# Thermochemical floor on the energy cost per F atom

A remote plasma source converts a steady feed completely into F atoms and stable by-products. We seek a lower bound $\varepsilon$ on the energy supplied per F atom and the matching bound $P_{\min}$ on the power. Let $\dot n$ be the number of fluoride molecules fed per second and $\nu$ the number of F atoms freed from each. Let $\Delta H$ be the reaction enthalpy per fluoride molecule at the inlet temperature $T_0$, positive when energy is absorbed.

We use an ideal-gas model in which the enthalpy of a molecule at $T_0$ lies below that of its free atoms by the sum of its bond enthalpies. These take the following assumed values, so every energy and power below belongs to the model.

| Bond | Symbol | Assumed enthalpy (eV) |
|---|---|---|
| N–F in NF₃ | $b_{\mathrm{NF}}$ | 2.9 |
| N≡N in N₂ | $D_{\mathrm{N}}$ | 9.8 |
| F–F in F₂ | $D_{\mathrm{F}}$ | 1.6 |
| S–F in both SF₆ and SO₂F₂ | $b_{\mathrm{SF}}$ | 3.4 |
| O=O in O₂ | $D_{\mathrm{O}}$ | 5.2 |
| S=O in SO₂F₂ | $b_{\mathrm{SO}}$ | 5.4 |

The fluoride flow $\dot V$ is 1000 cm³ per minute, referred to $T_s$ = 273.15 K and $p_s$ = 101325 Pa. Hence $\dot n=p_s\dot V/(k_BT_s)$ = 4.48 × 10²⁰ s⁻¹.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

1. The source performs $\mathrm{NF_3\to\tfrac12N_2+3F}$, so $\nu=3$.
2. Freeing three F atoms breaks three N–F bonds, so the reaction enthalpy is $\Delta H_{\mathrm w}=3b_{\mathrm{NF}}$ = 8.70 eV.
3. The floor is therefore $\varepsilon_{\mathrm w}=\Delta H_{\mathrm w}/3$ = 2.90 eV per atom, and the source needs at least $P_{\mathrm w}=\dot n\,\Delta H_{\mathrm w}$ = 624 W.

## The symptom

Enthalpy is a state function, so its changes around a closed cycle sum to zero. Consider the cycle

$$\mathrm{NF_3\to\tfrac12N_2+3F\to N+3F\to NF_3}.$$

The second step splits half an N₂ molecule and absorbs $D_{\mathrm N}/2$. The third forms three N–F bonds and releases $3b_{\mathrm{NF}}$. With the attempted value for the first step, the sum is

$$\Delta H_{\mathrm w}+\tfrac12D_{\mathrm N}-3b_{\mathrm{NF}}=\tfrac12D_{\mathrm N}\neq0 .$$

The gas returns to its initial state with 4.90 eV per molecule unaccounted for. At the stated flow this is 352 W.

## The faulty line

Line 2 is at fault. The sum $3b_{\mathrm{NF}}$ is the enthalpy of $\mathrm{NF_3\to N+3F}$, which leaves the nitrogen as atoms. Line 1 has it leave as N₂, whose formation returns $D_{\mathrm N}/2$ per feed molecule. A lower bound has to credit this energy, because the first law allows it to be reused within the source.

A check on $\mathrm{F_2\to2F}$ would miss the slip: no bond forms there, so counting broken bonds gives the correct result.

## The mended derivation

Take the source as a control volume in steady flow, with absorbed power $P$ and with the kinetic and potential energy of the flow left out. Assume that the net heat loss $\dot Q$, radiation included, is non-negative, and that the products leave at a temperature $T\ge T_0$. With $C_p>0$ the heat capacity of the products per fluoride molecule fed, the first law reads

$$P=\dot n\left[\Delta H+\int_{T_0}^{T}C_p\,dT'\right]+\dot Q. \tag{1}$$

The integral and $\dot Q$ are both non-negative, and F atoms emerge at the rate $\nu\dot n$. Under these premises,

$$P\ge P_{\min}=\dot n\,\Delta H=\nu\dot n\,\varepsilon,\qquad \varepsilon=\frac{\Delta H}{\nu}. \tag{2}$$

The minimum power is thus proportional to the feed flow.

Since atoms are conserved, the free-atom enthalpies cancel between products and reactants. What remains is the enthalpy sum of the bonds broken less that of the bonds formed:

$$\Delta H=B_{\mathrm{broken}}-B_{\mathrm{formed}}. \tag{3}$$

For NF₃ this gives $\Delta H=3b_{\mathrm{NF}}-\tfrac12D_{\mathrm N}$, which closes the cycle. The floor is $\varepsilon=b_{\mathrm{NF}}-D_{\mathrm N}/6$ = 1.3 eV per atom. For F₂ it is $\varepsilon=D_{\mathrm F}/2$ = 0.8 eV per atom.

By Eq. (3), dropping the bonds formed overstates the floor by

$$\varepsilon_{\mathrm w}-\varepsilon=\frac{B_{\mathrm{formed}}}{\nu}. \tag{4}$$

## Size of the error for SF₆ with O₂

With equal flows of SF₆ and O₂, the reaction is

$$\mathrm{SF_6+O_2\to SO_2F_2+4F},\qquad\nu=4 .$$

Four S–F bonds and one O=O bond break, and two S=O bonds form. The same slip now omits the S=O bonds, so the wrong and correct floors are

$$\varepsilon_{\mathrm w}=b_{\mathrm{SF}}+\tfrac14D_{\mathrm O},\qquad \varepsilon=b_{\mathrm{SF}}+\tfrac14D_{\mathrm O}-\tfrac12b_{\mathrm{SO}} .$$

At the stated fluoride flow, the three model feeds compare as follows.

| Feed | Wrong $\varepsilon_{\mathrm w}$ (eV) | Correct $\varepsilon$ (eV) | Wrong $P_{\mathrm w}$ (kW) | Correct $P_{\min}$ (kW) |
|---|---|---|---|---|
| F₂ | 0.80 | 0.80 | 0.115 | 0.115 |
| NF₃ | 2.90 | 1.27 | 0.624 | 0.273 |
| SF₆ + O₂ | 4.70 | 2.00 | 1.349 | 0.574 |

For SF₆ the error is $b_{\mathrm{SO}}/2$ = 2.70 eV per F atom, or 775 W. The floor comes out too high by a factor of 2.35.

Define the thermochemical efficiency as $\eta=P_{\min}/P$, which cannot exceed unity by Eq. (2). A model source that converts this SF₆ flow completely while absorbing 1000 W has $\eta$ = 57.4 %, and by Eq. (1) the remaining 426 W goes into gas heating and heat loss. The wrong floor would assign the same source an impossible efficiency of 135 %.

The plot below shows the wrong and correct power floors against the fluoride flow for the three feeds, with the assumed bond enthalpies held fixed. Every floor is proportional to the flow, and omitting the bonds formed steepens the lines for NF₃ and SF₆ while leaving that for F₂ unchanged. For SF₆ the wrong floor reaches the 1000 W of the model source at only 741 cm³ per minute, below the stated flow, whereas the correct floor does so at 1742 cm³ per minute.

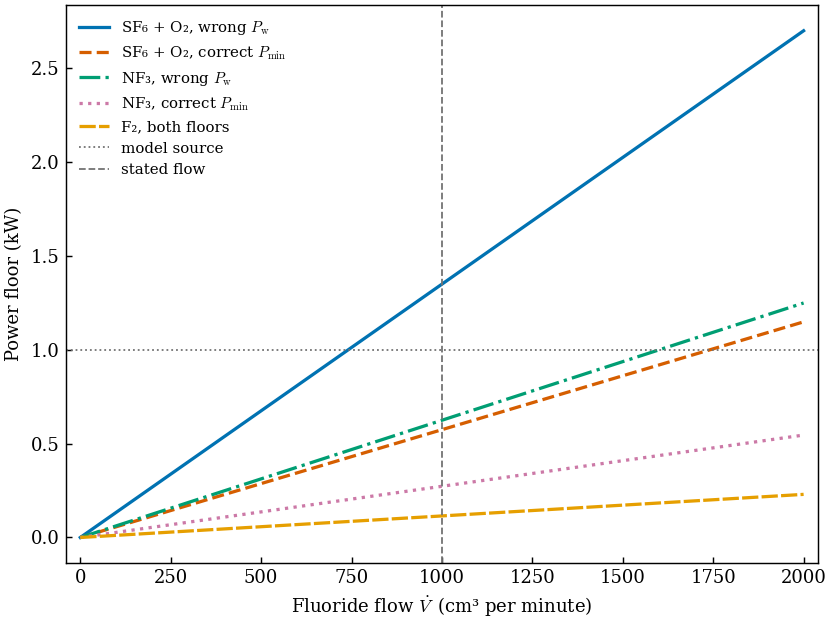

